# The Clifford algebra decomposition of Fock space: margin comments

**Premises and notation.** There are $n$ orthonormal spatial orbitals, each with the spin states $\alpha$ and $\beta$. All fermion operators obey the canonical anticommutation relations, and spin is measured in units of $\hbar$. The symbol $[2^a1^b]$, with $a+b\le n$, denotes the irreducible representation (irrep) of U($n$) whose highest weight consists of $a$ twos, $b$ ones and $n-a-b$ zeros; $[0]$ is the trivial irrep. The symmetric and antisymmetric two-box irreps of U($2^n$) are written with braces, $\{2\}$ and $\{1^2\}$.

Three known theorems are used. A finite-dimensional unitary representation is a direct sum of irreps. An irrep of U($n$) contains, up to a factor, one weight vector that all raising operators annihilate, and its non-increasing weight labels the irrep (theorem of the highest weight). The totally symmetric states of $b$ spins $\tfrac12$ form one multiplet of spin $b/2$.

The comments derive the following statement phrase by phrase.

> The spinor irrep of Spin($2n+1$), of dimension $2^n$, restricts to the sum of the irreps $[1^k]$, $k=0,\dots,n$, of U($n$), once its weights are shifted by $\tfrac12$. In the product of two spinors $[2^a1^b]$ occurs $b+1$ times. The copies divide between the two-box irreps $\{2\}$ and $\{1^2\}$ of U($2^n$) as $1+0$ for singlets, $1+1$ for doublets and $1+2$ for triplets. Every state is a sum of two-box tableaux.

### 1. At "spinor": the origin of the number $2n+1$

Begin without spin, with one annihilator $c_j$ per orbital. A *string* is a subset $A=\{i_1<\dots<i_k\}$ of the orbitals, with the state

$$|A\rangle=c_{i_1}^\dagger\cdots c_{i_k}^\dagger|0\rangle .$$

The $2^n$ strings are an orthonormal basis of a space $V$. Let $\Pi$ be the parity operator, equal to $(-1)^k$ on a string of length $k$, and define the Hermitian operators

$$\gamma_{2j-1}=c_j^\dagger+c_j,\qquad \gamma_{2j}=\mathrm i\,(c_j^\dagger-c_j),\qquad \gamma_{2n+1}=\Pi .$$

The first $2n$ square to one and anticommute by the fermion relations. Each changes the length of a string by one, so it also anticommutes with $\Pi$, and $\Pi^2=1$. Parity therefore supplies one more generator of the Clifford relations:

$$\gamma_p\gamma_q+\gamma_q\gamma_p=2\delta_{pq},\qquad p,q=1,\dots,2n+1 .$$

Put $L_{pq}=\tfrac14[\gamma_p,\gamma_q]$. Moving $\gamma_r$ through the product gives $[L_{pq},\gamma_r]=\delta_{qr}\gamma_p-\delta_{pr}\gamma_q$. Applying this to both factors of $L_{rs}$ gives

$$[L_{pq},L_{rs}]=\delta_{qr}L_{ps}-\delta_{pr}L_{qs}-\delta_{qs}L_{pr}+\delta_{ps}L_{qr}.$$

These are the commutation relations of so($2n+1$). The $L_{pq}$ are anti-Hermitian, so they exponentiate to a unitary representation of the simply connected group Spin($2n+1$). The commuting generators are

$$\mathrm i\,L_{2j-1,2j}=c_j^\dagger c_j-\tfrac12 . \tag{1}$$

The weights are thus the $2^n$ lists $(\pm\tfrac12,\dots,\pm\tfrac12)$, each occurring once. These are the weights of the spinor.

### 2. At "irrep": irreducibility and the group U($2^n$)

Consider the matrix units $X_{AB}=|A\rangle\langle B|$. Each is a product of fermion operators: empty the string $B$, apply the vacuum projector $\prod_j c_jc_j^\dagger$, and fill the string $A$.

The generators $L_{p,2n+1}=\tfrac12\gamma_p\Pi$ have the linear combinations $c_j\Pi$ and $c_j^\dagger\Pi$, which act on any string as $c_j$ and $c_j^\dagger$ do, up to a sign. Their products therefore yield every $\pm X_{AB}$. A subspace invariant under all $L_{pq}$ is then invariant under every matrix, so it is zero or the whole of $V$. This proves irreducibility. The generators with $p,q\le2n$ commute with $\Pi$, so without $\gamma_{2n+1}$ the even and the odd strings would span separate invariant subspaces.

Orthonormality of the strings gives

$$[X_{AB},X_{CD}]=\delta_{BC}X_{AD}-\delta_{AD}X_{CB}.$$

Hence the $X_{AB}$ generate U($2^n$), the group of all unitary transformations of $V$, which contains the spinor matrices. For this group a whole string is one basis vector of the defining representation and fills one box.

### 3. At "shifted by $\tfrac12$": which U($n$) is meant

The operators $e_{ij}=c_i^\dagger c_j$ obey the relations of the generators of U($n$),

$$[e_{ij},e_{kl}]=\delta_{jk}e_{il}-\delta_{il}e_{kj}.$$

The operators that are complex linear combinations of the $L_{pq}$ are, however, the commutators

$$\tfrac12[c_i^\dagger,c_j]=e_{ij}-\tfrac12\delta_{ij}.$$

They obey the same relations but generate a different group. At $\theta=2\pi$ the operator $\exp[\mathrm i\theta(e_{11}-\tfrac12)]$ equals $-1$, while the orbital transformation $U=\mathrm{diag}(e^{\mathrm i\theta},1,\dots,1)$ has returned to the identity. The subgroup of Spin($2n+1$) is therefore a double cover of U($n$). It acts as $(\det U)^{-1/2}$ times the transformation induced by $c_j^\dagger\to\sum_iU_{ij}c_i^\dagger$.

A scalar phase does not change invariant subspaces. From here on, U($n$) means the action generated by the unshifted $e_{ij}$. Its weights are the occupation numbers, which by (1) are the spinor weights plus $\tfrac12$. The raising operators are the $e_{ij}$ with $i<j$.

### 4. At "restricts to": one irrep for each length

The $e_{ij}$ conserve the length $k$, so the $\binom nk$ strings of that length span an invariant subspace. Different strings have different weights, so every weight vector is a multiple of one string.

If a string has orbital $j$ occupied and an earlier orbital $i$ empty, the raising operator $e_{ij}$ does not annihilate it. The one highest-weight vector of length $k$ is therefore the string $\{1,\dots,k\}$, whose weight has $k$ ones. It follows that

$$V=\bigoplus_{k=0}^{n}\,[1^k],\qquad 2^n=\sum_{k=0}^n\binom nk . \tag{2}$$

For the unshifted spinor action of comment 3, each term carries the factor $(\det U)^{-1/2}$.

### 5. At "product of two spinors": the sign between the factors

Assign the first factor of $V\otimes V$ to $\alpha$ electrons and the second to $\beta$ electrons. The operators $c_i\otimes1$ and $1\otimes c_j$ commute, whereas electron operators must anticommute. Define instead

$$f_{i\alpha}=c_i\otimes1,\qquad f_{i\beta}=\Pi\otimes c_i .$$

Then $f_{i\alpha}f_{j\beta}+f_{j\beta}f_{i\alpha}=(c_i\Pi+\Pi c_i)\otimes c_j=0$, and the other mixed relations follow in the same way. The relations within the $\beta$ set hold because $\Pi^2=1$.

Thus $V\otimes V$ is the electronic Fock space, of dimension $4^n$, with vacuum $|\mathrm{vac}\rangle=|0\rangle\otimes|0\rangle$. The vector $|A\rangle\otimes|B\rangle$ is the Slater determinant with the $\alpha$ creators of $A$ standing to the left of the $\beta$ creators of $B$.

In the spin-summed generators the parity factors cancel:

$$E_{ij}=\sum_\sigma f_{i\sigma}^\dagger f_{j\sigma}=e_{ij}\otimes1+1\otimes e_{ij}. \tag{3}$$

The orbital group of the electrons therefore acts as the product of two copies of (2). The spin operators are

$$S_+=\sum_if_{i\alpha}^\dagger f_{i\beta},\qquad S_-=S_+^\dagger,\qquad S_z=\tfrac12(N_\alpha-N_\beta),$$

where $N_\alpha$ and $N_\beta$ are the two string lengths. They commute with every $E_{ij}$, because they are one-electron operators on the spin index, while $E_{ij}$ is a one-electron operator on the orbital index. The eigenvalue of $S_z$ is called $M$.

### 6. At "occurs $b+1$ times": counting highest-weight vectors

The multiplicity of an irrep is the number of independent highest-weight vectors with its weight. An orbital holds 0, 1 or 2 electrons, so a non-increasing weight consists of $a$ twos, then $b$ ones, then zeros. This is why no diagram has more than two columns. The vectors of that weight are spanned by the $2^b$ determinants

$$Q^\dagger f_{a+1,\sigma_1}^\dagger\cdots f_{a+b,\sigma_b}^\dagger|\mathrm{vac}\rangle,\qquad Q^\dagger=\prod_{i=1}^af_{i\alpha}^\dagger f_{i\beta}^\dagger .$$

A raising operator $E_{ij}$, $i<j$, annihilates all of them if orbital $i$ is full or orbital $j$ is empty. In the remaining case both orbitals are singly occupied. For $i\ne j$, reordering the operators gives

$$E_{ji}E_{ij}=E_{jj}-T_{ij},\qquad T_{ij}=\sum_{\sigma,\tau}(f_{i\tau}^\dagger f_{i\sigma})(f_{j\sigma}^\dagger f_{j\tau}).$$

Each bracket replaces one spin label in place, without a sign. On two singly occupied orbitals, $T_{ij}$ therefore exchanges the spin labels, and $E_{jj}=1$. For a vector $\Psi$ of the given weight,

$$\|E_{ij}\Psi\|^2=\langle\Psi|(1-T_{ij})|\Psi\rangle .$$

The exchange has eigenvalues $\pm1$, so this norm vanishes precisely when $T_{ij}\Psi=\Psi$. Transpositions generate all permutations. The highest-weight vectors are consequently the totally symmetric spin functions of the $b$ open shells. The closed shells are singlets, so these vectors form one multiplet with $S=b/2$:

$$|a,b,M\rangle=\binom{b}{S+M}^{-1/2}Q^\dagger\sum f_{a+1,\sigma_1}^\dagger\cdots f_{a+b,\sigma_b}^\dagger|\mathrm{vac}\rangle . \tag{4}$$

The sum runs over all arrangements of $S+M$ labels $\alpha$ and $S-M$ labels $\beta$. There are $b+1$ values of $M$, so

$$V\otimes V=\bigoplus_{a+b\le n}(b+1)\,[2^a1^b],\qquad N=2a+b,\qquad S=\frac b2 . \tag{5}$$

Here $N$ is the number of electrons. The lowering operators commute with $N$ and with the spin operators, so the whole copy generated from (4) has the same $N$, $S$ and $M$. The multiplicity $b+1$ is the spin degeneracy $2S+1$.

### 7. Beside equation (5): the size of one copy

The determinants with $N_\alpha=a+b$ and $N_\beta=a$ have $M=b/2$. By (5) they span one copy of each irrep with $2a+b$ electrons and spin at least $b/2$. Those with $N_\alpha=a+b+1$ and $N_\beta=a-1$ span one copy of each with spin at least $b/2+1$. Subtraction leaves the dimension of $[2^a1^b]$:

$$d(a,b)=\binom n{a+b}\binom na-\binom n{a+b+1}\binom n{a-1}=\frac{b+1}{n+1}\binom{n+1}{a}\binom{n+1}{a+b+1}. \tag{6}$$

Binomial coefficients with a lower index out of range are zero. For the second form, take out the two binomials shown. The remaining factor is $[(n+1-a)(a+b+1)-a(n-a-b)]/(n+1)^2$, whose numerator equals $(n+1)(b+1)$.

### 8. At "two-box irreps": what is being symmetrised

U($2^n$) acts on $V\otimes V$ through $G_{AB}=X_{AB}\otimes1+1\otimes X_{AB}$. These generators commute with the exchange of the two strings, defined without any sign by

$$P\,|A\rangle\otimes|B\rangle=|B\rangle\otimes|A\rangle .$$

Fix any ordering of the strings. The eigenspaces $P=+1$ and $P=-1$ have the orthonormal bases

$$|A,B\rangle_\pm=\frac{|A\rangle\otimes|B\rangle\pm|B\rangle\otimes|A\rangle}{\sqrt{2(1+\delta_{AB})}} .$$

The upper sign takes $A\le B$ and is the tableau of two boxes in a row. The lower sign takes $A<B$ and is the tableau of two boxes in a column. Counting the pairs gives the dimensions $2^{n-1}(2^n\pm1)$.

Tableaux of one shape have distinct U($2^n$) weights, so an invariant subspace of either eigenspace is spanned by tableaux. The generator $G_{CA}$ replaces a label $A$ by $C$, and at most two replacements connect any two tableaux of one shape. Both eigenspaces are therefore irreducible; they are $\{2\}$ and $\{1^2\}$.

Equation (3) can be written

$$E_{ij}=\sum_{A,B}\langle A|e_{ij}|B\rangle\,G_{AB},$$

so $P$ commutes with every $E_{ij}$. A copy of $[2^a1^b]$ thus lies in $\{2\}$ or $\{1^2\}$ whenever its highest-weight vector does. It remains to diagonalise $P$ on the $b+1$ vectors (4).

### 9. At "divide": string exchange differs from spin reversal by a sign

Let $F$ be the unitary operator that leaves the vacuum fixed and interchanges $f_{i\alpha}^\dagger$ with $f_{i\beta}^\dagger$. Applied to $|A\rangle\otimes|B\rangle$, it leaves the $\beta$ creators on the left. Restoring the order of comment 5 takes $N_\alpha N_\beta$ interchanges, so

$$P=(-1)^{N_\alpha N_\beta}F .$$

In (4), $F$ reverses each of the $a$ pairs in $Q^\dagger$, which gives $(-1)^a$. It turns the symmetric sum for $M$ into that for $-M$ with no further sign. The string lengths are $a+S\pm M$, and their product is $a^2+ab+S^2-M^2$. Since $a+a^2$ is even,

$$P\,|a,b,M\rangle=(-1)^{ab+S^2-M^2}\,|a,b,-M\rangle . \tag{7}$$

The exponent is an integer, because $S^2-M^2=(S+M)(S-M)$ is a product of two integers.

### 10. At "$1+0$, $1+1$, $1+2$": the count for any spin

For each $M>0$, equation (7) pairs the orthogonal vectors with $M$ and $-M$. The combinations $(1\pm P)|a,b,M\rangle/\sqrt2$ give one copy in $\{2\}$ and one in $\{1^2\}$. If $b$ is odd, these pairs exhaust the multiplet.

If $b$ is even, the vector with $M=0$ is left over. Then $ab$ is even and $S^2$ has the parity of $S$, so its eigenvalue is $(-1)^S$. It joins $\{2\}$ for even $S$ and $\{1^2\}$ for odd $S$.

Let $m_+$ and $m_-$ be the multiplicities in $\{2\}$ and $\{1^2\}$. Their sum is $b+1$. Their difference is zero for odd $b$ and $(-1)^{b/2}$ for even $b$, and $\cos(\pi b/2)$ covers both cases. Hence

$$m_\pm=\frac12\left(b+1\pm\cos\frac{\pi b}{2}\right), \tag{8}$$

independently of $n$ and $a$.

| Multiplet | $b$ | $m_+$ | $m_-$ |
|---|---|---|---|
| singlet | 0 | 1 | 0 |
| doublet | 1 | 1 | 1 |
| triplet | 2 | 1 | 2 |
| quartet | 3 | 2 | 2 |
| quintet | 4 | 3 | 2 |

The one symmetric copy of a triplet is a combination of $M=+1$ and $M=-1$; its $M=0$ component is antisymmetric. Adding dimensions gives the sum rules $\sum_{a,b}m_\pm\,d(a,b)=2^{n-1}(2^n\pm1)$.

### 11. At "every state": a sum is needed

Write a state as $\Psi=\sum_{A,B}\psi_{AB}|A\rangle\otimes|B\rangle$. Inverting the definition of the tableaux gives

$$\Psi=\sum_A\psi_{AA}|A,A\rangle_++\sum_{A<B}\left(\frac{\psi_{AB}+\psi_{BA}}{\sqrt2}|A,B\rangle_++\frac{\psi_{AB}-\psi_{BA}}{\sqrt2}|A,B\rangle_-\right).$$

This proves the last sentence of the statement. For a state of spin $S$ with $M=0$, comment 10 gives $\psi_{BA}=(-1)^S\psi_{AB}$, so the sum consists of rows for even $S$ and of columns for odd $S$. For a state of definite $M\ne0$, the vector $P\Psi$ is orthogonal to $\Psi$, so rows and columns each carry half of the squared norm.

A single tableau need not have definite spin. For $n=4$, take the row with $A=\{1,2\}$ and $B=\{3,4\}$. Its two determinants are among the six of the quintet $|0,4,0\rangle$ in (4), with the same sign. The overlap is $2/(\sqrt2\sqrt6)$, so this row is $\tfrac13$ quintet and, odd $S$ being excluded, $\tfrac23$ singlet.

### 12. Below the statement: the consequence for energies

Assume a spin-free Hamiltonian with one-electron integrals $h_{ij}$ and repulsion integrals $(ij|kl)$, where $i,j$ belong to one electron and $k,l$ to the other:

$$H=\sum_{i,j}h_{ij}E_{ij}+\tfrac12\sum_{i,j,k,l}(ij|kl)\,(E_{ij}E_{kl}-\delta_{jk}E_{il}). \tag{9}$$

As a polynomial in the $E_{ij}$, it maps each copy of $[2^a1^b]$ into itself and has the same $d(a,b)$ eigenvalues in every copy. Each eigenvalue therefore supplies $m_+$ states to $\{2\}$ and $m_-$ states to $\{1^2\}$. By (8), $m_+\ge1$ for every $b$, so the row tableaux contain every energy level of the Fock space.

### 13. At the foot of the page: H₂ in a minimal basis

Take $n=2$, with real orbitals $1=g$ and $2=u$ that are even and odd under inversion. Order the four strings as $0<g<u<gu$. Equation (2) reads $4=1+2+1$, the large group is U(4), and its two-box irreps give $16=10+6$. Equations (6) and (8) sort the tableaux as follows.

| U(2) irrep | $N$ | $S$ | $d$ | Rows, in $\{2\}$ | Columns, in $\{1^2\}$ |
|---|---|---|---|---|---|
| $[0]$ | 0 | 0 | 1 | $(0,0)$ | none |
| $[1]$ | 1 | 1/2 | 2 | $(0,g)$, $(0,u)$ | $(0,g)$, $(0,u)$ |
| $[2]$ | 2 | 0 | 3 | $(g,g)$, $(g,u)$, $(u,u)$ | none |
| $[1^2]$ | 2 | 1 | 1 | $(0,gu)$ | $(0,gu)$, $(g,u)$ |
| $[2\,1]$ | 3 | 1/2 | 2 | $(g,gu)$, $(u,gu)$ | $(g,gu)$, $(u,gu)$ |
| $[2^2]$ | 4 | 0 | 1 | $(gu,gu)$ | none |

Integrals with an odd number of $u$ indices vanish by inversion symmetry. Write $h_g=h_{11}$, $h_u=h_{22}$, $J_{gg}=(11|11)$, $J_{uu}=(22|22)$, $J_{gu}=(11|22)$ and $K=(12|12)$. With $n_g=E_{11}$, $n_u=E_{22}$ and $W=E_{12}+E_{21}$, equation (9) becomes

$$H=h_gn_g+h_un_u+\tfrac12J_{gg}n_g(n_g-1)+\tfrac12J_{uu}n_u(n_u-1)+J_{gu}n_gn_u+\tfrac12K(W^2-N).$$

By (3), $W$ acts on each box in turn. It interchanges the strings $g$ and $u$ and annihilates $0$ and $gu$. Hence $W^2=1$ for $N=1$ and $N=3$, while $W=0$ for $N=0$, for $N=4$ and on the three triplet tableaux. On the two-electron singlets,

$$W|g,g\rangle_+=W|u,u\rangle_+=\sqrt2\,|g,u\rangle_+,\qquad W|g,u\rangle_+=\sqrt2\,\big(|g,g\rangle_++|u,u\rangle_+\big).$$

Thus $W^2=4$ on $|g,u\rangle_+$, and every tableau is an eigenvector of $H$ except $|g,g\rangle_+$ and $|u,u\rangle_+$. These two have the diagonal elements $\varepsilon_g=2h_g+J_{gg}$ and $\varepsilon_u=2h_u+J_{uu}$ and are coupled by $K$. With $\Delta=(\varepsilon_u-\varepsilon_g)/2$, their eigenvalues are

$$\varepsilon_\mp=\tfrac12(\varepsilon_g+\varepsilon_u)\mp\sqrt{\Delta^2+K^2}.$$

For a model of the molecule at fixed nuclear separation, assume the following integrals, in hartree: $h_g$ = −1.25, $h_u$ = −0.50, $J_{gg}$ = 0.68, $J_{uu}$ = 0.70, $J_{gu}$ = 0.66 and $K$ = 0.18. The electronic energies of this model, without the constant nuclear repulsion, are listed below.

| U(2) irrep | Energy | Value (hartree) | States in $\{2\}$ | States in $\{1^2\}$ |
|---|---|---|---|---|
| $[0]$ | $0$ | 0 | 1 | 0 |
| $[1]$ | $h_g$ | -1.250 | 1 | 1 |
| $[1]$ | $h_u$ | -0.500 | 1 | 1 |
| $[2]$ | $\varepsilon_-$ | -1.841 | 1 | 0 |
| $[2]$ | $h_g+h_u+J_{gu}+K$ | -0.910 | 1 | 0 |
| $[2]$ | $\varepsilon_+$ | -0.279 | 1 | 0 |
| $[1^2]$ | $h_g+h_u+J_{gu}-K$ | -1.270 | 1 | 2 |
| $[2\,1]$ | $\varepsilon_g+h_u+2J_{gu}-K$ | -1.180 | 1 | 1 |
| $[2\,1]$ | $\varepsilon_u+h_g+2J_{gu}-K$ | -0.410 | 1 | 1 |
| $[2^2]$ | $\varepsilon_g+\varepsilon_u+4J_{gu}-2K$ | 0.160 | 1 | 0 |

The lowest two-electron state of the model is the singlet at $\varepsilon_-$. It is a sum of two row tableaux,

$$\Psi_0=\cos\varphi\,|g,g\rangle_+-\sin\varphi\,|u,u\rangle_+,\qquad\tan2\varphi=K/\Delta ,$$

with $\cos\varphi$ = 0.993 and $\sin\varphi$ = 0.116. The triplet lies 0.571 hartree above it and appears once among the rows and twice among the columns. The ten levels each occur once in $\{2\}$, and the four doublets and the two further triplet components fill the six states of $\{1^2\}$.

The exchange integral $K$ is varied in the plot of the two-electron levels, with the other integrals held at their assumed values and a vertical line at $K$ = 0.18 hartree. The open-shell singlet $|g,u\rangle_+$ and the triplet coincide when $K$ vanishes and separate linearly as it grows. The singlets $\varepsilon_-$ and $\varepsilon_+$ start from $\varepsilon_g$ and $\varepsilon_u$ and move apart, at first quadratically, as the rows $|g,g\rangle_+$ and $|u,u\rangle_+$ mix; $\varepsilon_-$ remains the lowest level throughout.

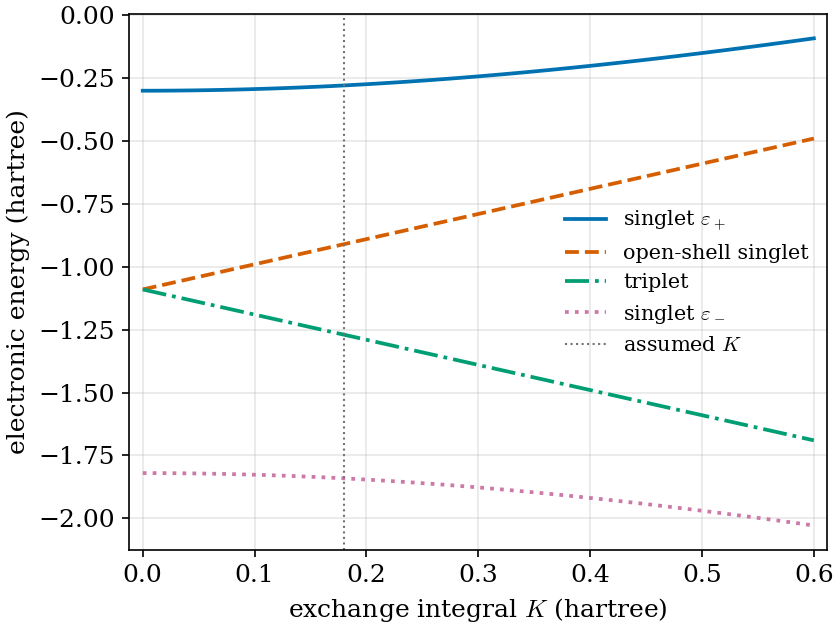

